## Premises and conventions

- Ring of $N\ge 3$ sites, spacing $a$, one electron, one oscillator per site. Electron sites $|j\rangle$ and phonon operators $b_j$ are periodic in $j$.
- $\Omega$ is the phonon **energy**; $\beta$ and the imaginary times $s,u,\tau$ are inverse energies. $t,g,\Omega>0$.
- $P$ is a wavevector, $\theta=Pa$, and $m_0=\hbar^2/(2ta^2)$ is the bare band mass.
- Coupling constant: $\lambda=g^2/(2t\Omega)$.

The Hamiltonian, with a phase $\theta$ on each hop, is
$$H(\theta)=-t\sum_j\left(e^{-i\theta}|j{+}1\rangle\langle j|+e^{i\theta}|j\rangle\langle j{+}1|\right)+\Omega\sum_j b_j^\dagger b_j+g\sum_j|j\rangle\langle j|\,(b_j+b_j^\dagger).$$
The Holstein model is $H(0)$.

## 1. The phase selects the total momentum

Let $T$ translate electron and phonons together: $T|j\rangle=|j{+}1\rangle$, $Tb_jT^\dagger=b_{j+1}$. Then $[T,H(\theta)]=0$ and $T^N=1$. The projector on $T=1$ is $\Pi=\frac1N\sum_{d=0}^{N-1}T^{-d}$. Define
$$Z(\theta)=\mathrm{Tr}\,\Pi\,e^{-\beta H(\theta)} .$$

Take $\theta=2\pi m/N$ with integer $m$. Then $G=\sum_j e^{i\theta j}|j\rangle\langle j|$ is single-valued on the ring, and
$$G^\dagger|j{+}1\rangle\langle j|G=e^{-i\theta}|j{+}1\rangle\langle j|\;\Rightarrow\;H(\theta)=G^\dagger H(0)G,\qquad TGT^\dagger=e^{-i\theta}G .$$
If $T\psi=\psi$ and $H(\theta)\psi=E\psi$, then $G\psi$ is an eigenstate of $H(0)$ with the same $E$ and with $T=e^{-iPa}$. Hence $Z(Pa)$ is the partition function of the Holstein model at total wavevector $P$. For other $\theta$, $H(\theta)$ interpolates between the allowed momenta. Let $E(\theta)$ be its lowest level in the sector $T=1$, so that $E(Pa)=E_P$.

## 2. World lines with open ends

Expand $e^{-\beta H(\theta)}$ in the hopping. Each hop gives $+t$ and a phase $e^{\mp i\theta}$ for a step $\pm1$. Between hops the electron rests. A term is a piecewise constant path $x(\tau)$, followed on the unfolded integer line, with end-to-end displacement
$$\ell=x(\beta)-x(0),\qquad \Delta r=a\ell .$$

Since $\langle x_0|T_{\rm el}^{-d}=\langle x_0+d|$, the operator $T^{-d}$ admits the paths with $\ell\equiv d$ modulo $N$. The sum over $d$ and over windings is a sum over all integers $\ell$. Translation invariance makes the $N$ starting points equal, which cancels $1/N$; set $x(0)=0$. With $n$ hops of signs $\sigma_i=\pm1$,
$$Z(\theta)=\sum_{n=0}^\infty t^n\sum_{\{\sigma_i\}}\int_{0<\tau_1<\dots<\tau_n<\beta}\!\!d^n\tau\;e^{-i\theta\ell}\,W[x],$$
$$W[x]=\mathrm{Tr}_{\rm ph}\,T_{\rm ph}^{-\ell}\;\mathcal T\exp\left\{-\int_0^\beta d\tau\left[\Omega\sum_j b_j^\dagger b_j+g\,(b_{x(\tau)}+b^\dagger_{x(\tau)})\right]\right\}.$$
The lattice is shifted along with the electron: $T_{\rm ph}^{-\ell}$ stays inside the phonon trace.

## 3. One forced oscillator

**Lemma.** Let $f,h$ be functions of $\tau$, $|\zeta|=1$, $z=\zeta e^{-\beta\Omega}$. Then
$$\mathrm{Tr}\,\zeta^{b^\dagger b}\,\mathcal T e^{-\int_0^\beta(\Omega b^\dagger b+fb+hb^\dagger)d\tau}=\frac{1}{1-z}\exp\int_0^\beta\!\!ds\int_0^\beta\!\!du\,f(s)h(u)\,e^{-\Omega(s-u)}\left[\Theta(s-u)+\frac{z}{1-z}\right].$$

*Step 1: interaction picture.* The ordered exponential equals $e^{-\beta\Omega b^\dagger b}\,V(\beta)$, where
$$V'=-(A'b+B'b^\dagger)V,\quad A(\tau)=\int_0^\tau f e^{-\Omega s}ds,\quad B(\tau)=\int_0^\tau h e^{\Omega s}ds .$$

*Step 2: normal order.* Try $V=e^{-Bb^\dagger}e^{-Ab}e^{C}$. Because $e^{-Bb^\dagger}b=(b+B)e^{-Bb^\dagger}$,
$$V'=-(A'b+B'b^\dagger)V+(C'-A'B)V .$$
So $C'=A'B$, which gives $C=\int\!\!\int_{s>u}f(s)h(u)e^{-\Omega(s-u)}\,ds\,du$.

*Step 3: trace.* With $A,B$ taken at $\beta$,
$$\langle n|e^{-Bb^\dagger}e^{-Ab}|n\rangle=\sum_{k=0}^n\binom nk\frac{(AB)^k}{k!},\qquad \sum_{n\ge k}\binom nk z^n=\frac{z^k}{(1-z)^{k+1}} .$$
Summing over $k$ gives $\frac{1}{1-z}\exp\frac{zAB}{1-z}$. Multiplication by $e^{C}$ proves the lemma.

## 4. Integrating out all phonons

Let $b_q=N^{-1/2}\sum_j e^{-iqj}b_j$ with $q=2\pi m/N$. Then $T_{\rm ph}b_qT_{\rm ph}^\dagger=e^{iq}b_q$, so
$$T_{\rm ph}^{-\ell}=\prod_q e^{iq\ell\,b_q^\dagger b_q},\qquad g(b_x+b_x^\dagger)=\frac{g}{\sqrt N}\sum_q\left(e^{iqx}b_q+e^{-iqx}b_q^\dagger\right).$$
Apply the lemma to each $q$ with $z_q=e^{iq\ell-\beta\Omega}$, and expand $z_q/(1-z_q)=\sum_{k\ge1}z_q^k$. The sum $\frac1N\sum_q e^{iqm}=\delta_N(m)$ equals 1 if $m\equiv0$ modulo $N$, and 0 otherwise. Therefore $W=w_\ell\,e^{A[x]}$, with
$$w_\ell=\prod_q\frac{1}{1-e^{iq\ell-\beta\Omega}},$$
$$A=g^2\!\int_0^\beta\!\!ds\int_0^\beta\!\!du\left[\Theta(s-u)e^{-\Omega(s-u)}\delta_N(x(s)-x(u))+\sum_{k\ge1}e^{-\Omega(s-u+k\beta)}\delta_N(x(s)-x(u)+k\ell)\right].$$
Averaging the integrand with its copy under $s\leftrightarrow u$ supplies the negative $k$:
$$\boxed{A[x]=\frac{g^2}{2}\int_0^\beta\!\!ds\int_0^\beta\!\!du\sum_{k=-\infty}^{\infty}e^{-\Omega|s-u+k\beta|}\,\delta_N\big(x(s)-x(u)+k\ell\big)}$$

Equivalently, continue the path by $x(\tau+\beta)=x(\tau)+\ell$. Then
$$A[x]=\frac{g^2}{2}\int_0^\beta\!\!ds\int_{-\infty}^{\infty}\!\!du\,e^{-\Omega|s-u|}\,\delta_N(x(s)-x(u)).$$

**Closed world lines.** For $\ell=0$ the contact condition no longer depends on $k$. With $0\le\tau=|s-u|\le\beta$,
$$\sum_k e^{-\Omega|\tau+k\beta|}=\frac{e^{-\Omega\tau}+e^{-\Omega(\beta-\tau)}}{1-e^{-\beta\Omega}}=\frac{\cosh[\Omega(\beta/2-\tau)]}{\sinh(\beta\Omega/2)},$$
$$A=\frac{g^2}{2}\int_0^\beta\!\!ds\int_0^\beta\!\!du\,\frac{\cosh[\Omega(\beta/2-|s-u|)]}{\sinh(\beta\Omega/2)}\,\delta_N(x(s)-x(u)).$$
For open ends the terms with $k\neq0$ compare positions shifted by $k\ell$, as in the boxed action.

## 5. The end-to-end estimator for the energy

At $\theta=0$ every weight is positive: $t>0$, $A$ is real, and in $w_\ell$ the factors for $q$ and $-q$ are complex conjugates while those for $q=0,\pi$ are positive. Let $\langle\cdot\rangle$ be the average with these weights. Reflection $x\to-x$ leaves them unchanged, so the sine part of $e^{-i\theta\ell}$ averages to zero:
$$\frac{Z(\theta)}{Z(0)}=\langle\cos\theta\ell\rangle .$$
At fixed $N$ the levels are discrete and the lowest one has finite degeneracy, so $-\beta^{-1}\ln Z(\theta)\to E(\theta)$. Hence
$$\boxed{E_P-E_0=-\lim_{\beta\to\infty}\frac1\beta\ln\langle\cos(P\Delta r)\rangle}$$
At finite $\beta$ the same expression without the limit is the free-energy difference of the two momentum sectors.

## 6. The mass estimator

**The ground state is unique.** In the basis $(-1)^{\sum_j n_j}|j\rangle\otimes|n_1\dots n_N\rangle$, the nonzero off-diagonal elements of $H(0)$ are negative, and they connect all basis states. By the Perron–Frobenius theorem for positive trace-class operators, $e^{-\beta H(0)}$ has a simple largest eigenvalue with a positive eigenvector $\psi_0$. $T$ permutes the basis, so $T\psi_0=\psi_0$, and $\psi_0$ lies in the sector $T=1$.

**Second derivative.** Write $J=H'(0)$ and $L=H''(0)$, with traces and levels $E_n$ in the sector $T=1$. Two derivatives of $Z$ give
$$\frac{\langle\ell^2\rangle}{\beta}=-\frac{Z''(0)}{\beta Z(0)}=\frac1{Z(0)}\left[\mathrm{Tr}\,Le^{-\beta H}-\int_0^\beta d\tau\,\mathrm{Tr}\,Je^{-\tau H}Je^{-(\beta-\tau)H}\right].$$
The integral equals
$$\sum_{m,n}|J_{mn}|^2\,\frac{e^{-\beta E_m}-e^{-\beta E_n}}{E_n-E_m},$$
where a term with $E_m=E_n$ is read as its limit $\beta e^{-\beta E_n}|J_{mn}|^2$. Divide by $e^{-\beta E_0}$ and let $\beta\to\infty$ at fixed $N$:

- $m=n=0$: zero. $J$ is odd under reflection and the unique $\psi_0$ has definite parity, so $J_{00}=0$.
- One index zero: $2\sum_{n\ge1}|J_{n0}|^2/(E_n-E_0)$.
- Both indices nonzero: at most $2\beta\|J\|^2\sum_{n\ge1}e^{-\beta(E_n-E_0)}$. Here $\|J\|\le2t$, and the gap above $E_0$ makes the bound vanish.

What remains is the second-order perturbation formula for the curvature:
$$\lim_{\beta\to\infty}\frac{\langle\ell^2\rangle}{\beta}=L_{00}-2\sum_{n\ge1}\frac{|J_{n0}|^2}{E_n-E_0}=E''(0).$$
With $1/m^*=a^2E''(0)/\hbar^2$,
$$\boxed{\frac1{m^*}=\lim_{\beta\to\infty}\frac{\langle\Delta r^2\rangle}{\beta\hbar^2},\qquad \frac{m^*}{m_0}=\lim_{\beta\to\infty}\frac{2t\beta}{\langle\ell^2\rangle}}$$
The mass of the infinite chain is defined by taking $N\to\infty$ after $\beta\to\infty$.

## 7. Two checks

**No coupling.** For $g=0$, removing the factor $w_\ell$, which tends to 1 as $\beta\to\infty$ at fixed $N$, leaves a walk with weights $I_\ell(2t\beta)$. Since $\sum_\ell I_\ell(2t\beta)e^{-i\theta\ell}=e^{2t\beta\cos\theta}$, this walk has $\langle\ell^2\rangle=2t\beta$, and $m^*=m_0$.

**One hop.** A path without hops has $A_0=\beta g^2/\Omega$. For one hop, $\ell=\pm1$. The continued path repeats up to a shift, so the origin of time can be moved to the hop. Then $x$ is constant on $(0,\beta)$, and contacts require $k$ to be a multiple of $N$. With $y=\beta\Omega$,
$$A_1=\frac{g^2}{\Omega^2}\left[y-(1-e^{-y})+\frac{(1-e^{-y})^2e^{-(N-1)y}}{1-e^{-Ny}}\right].$$
The hop time contributes a factor $\beta$ and the two directions contribute $2\cos\theta$:
$$Z(\theta)=w_0e^{A_0}+2t\beta\cos\theta\,w_1e^{A_1}+O(t^2).$$
At fixed $N$, $w_1/w_0\to1$ and $A_1-A_0\to-g^2/\Omega^2$ as $\beta\to\infty$. To first order in $t$,
$$E(\theta)=-\frac{g^2}{\Omega}-2t\,e^{-g^2/\Omega^2}\cos\theta,\qquad \frac{m^*}{m_0}=e^{g^2/\Omega^2}.$$

## 8. Illustration: $\Omega=t$, $\lambda=2$

Here $g^2=2\lambda t\Omega=4t^2$ and $g/\Omega=2$. The slope of $\langle\ell^2\rangle$ at large $\beta$ is $E''(0)$, so it can be estimated from a variational $E(\theta)$.

**Electron frame.** A state with $T=1$ has the form $N^{-1/2}\sum_jT^j(|0\rangle\otimes\phi)$. Acting with $H(\theta)$ on it gives an operator on $\phi$ alone:
$$\mathcal H(\theta)=-t\left(e^{-i\theta}T_{\rm ph}^{-1}+e^{i\theta}T_{\rm ph}\right)+\Omega\sum_jb_j^\dagger b_j+g(b_0+b_0^\dagger).$$

**Trial space.** Take coherent states $b_j|\alpha\rangle=-\alpha_j|\alpha\rangle$ with real $\alpha_j$. Then $\langle\alpha|\alpha'\rangle=\exp[-\frac12\sum_j(\alpha_j-\alpha_j')^2]$ and
$$\langle\alpha|\mathcal H|\alpha'\rangle=\Big[\Omega\sum_j\alpha_j\alpha'_j-g(\alpha_0+\alpha_0')\Big]\langle\alpha|\alpha'\rangle-t\left[e^{-i\theta}\langle\alpha|T_{\rm ph}^{-1}|\alpha'\rangle+e^{i\theta}\langle\alpha|T_{\rm ph}|\alpha'\rangle\right].$$
Each trial state has amplitude $\alpha_d=u$ at site $d$, $\alpha_{d+1}=v$ at the next site, and zero elsewhere. In units of $g/(3\Omega)$, $u$ runs over 1, 2, 3 and $v$ over 0, 1, 2, 3. The large set has $d=-2,\dots,2$, the small set $d=-1,0,1$. Sites in the left state and in the shifted right state differ by at most 6, so the matrix elements are the same for every $N\ge7$.

**Evaluation.** The lowest root of the generalised eigenvalue problem is an upper bound on $E(\theta)$ for each such $N$. Complex conjugation makes this root even in $\theta$, so its curvature is taken as $2[E(\delta)-E(0)]/\delta^2$ with $\delta=0.05$.

| | small set | large set |
|---|---|---|
| variational $E_0/t$ | −4.372 | −4.377 |
| $\langle\ell^2\rangle/(\beta t)$ at large $\beta$ | 0.197 | 0.198 |
| $m^*/m_0$ | 10.1 | 10.1 |

The energies are upper bounds; the masses are variational estimates, since a curvature inherits no bound from the energies. The first-order formula of section 7 gives $m^*/m_0=54.6$ at the same parameters.

The second-derivative step, which reads the mass from the curvature $E''(0)$, is illustrated by the variational $E(\theta)-E(0)$ of the large set, plotted with its parabola and the first-order band for $\Omega/t=1$ and $\lambda=2$. The variational level follows the parabola near $\theta=0$ and falls below it at larger $\theta$. The first-order band rises much more slowly, which is why its mass is larger.

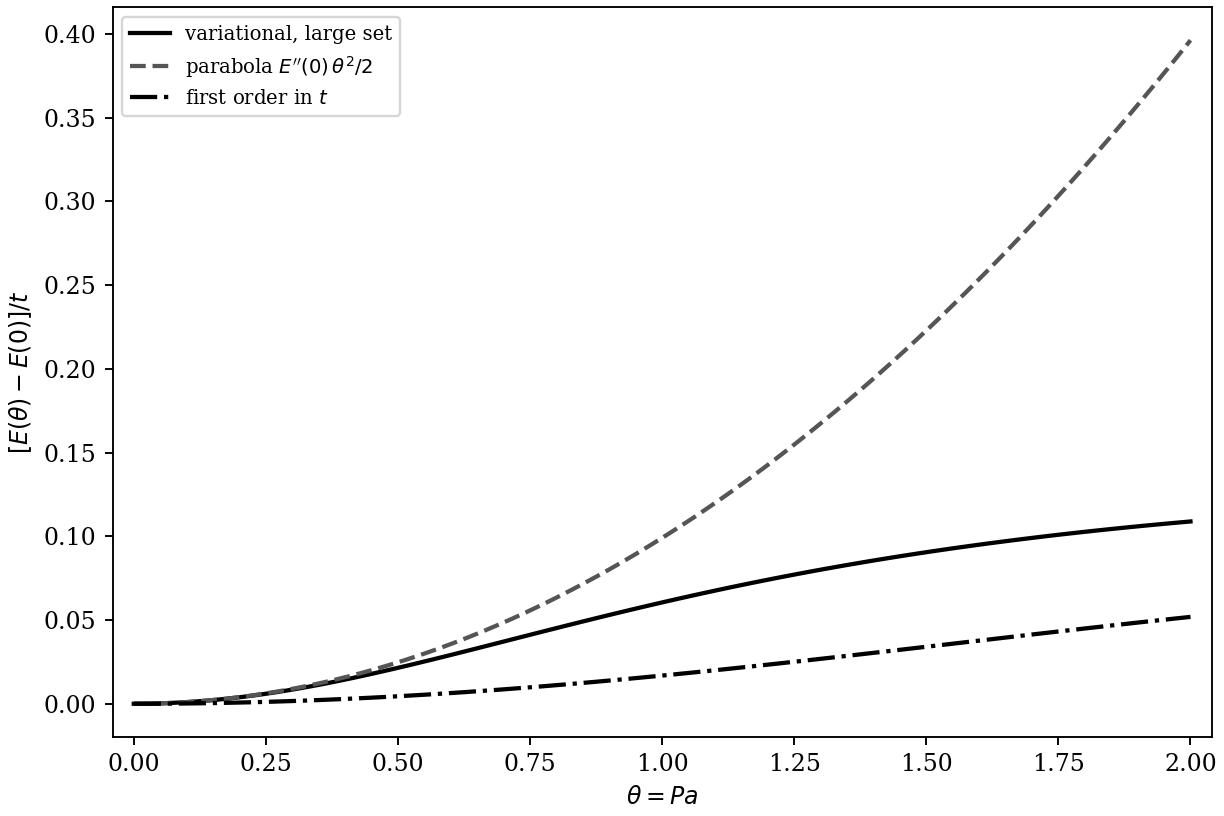

In the large set, the end-to-end estimator thus corresponds to world lines whose mean-square displacement grows as $\langle\Delta r^2\rangle\simeq 0.198\,a^2\,\beta t$, and the polaron mass is estimated as $m^*\simeq 10.1\,m_0$.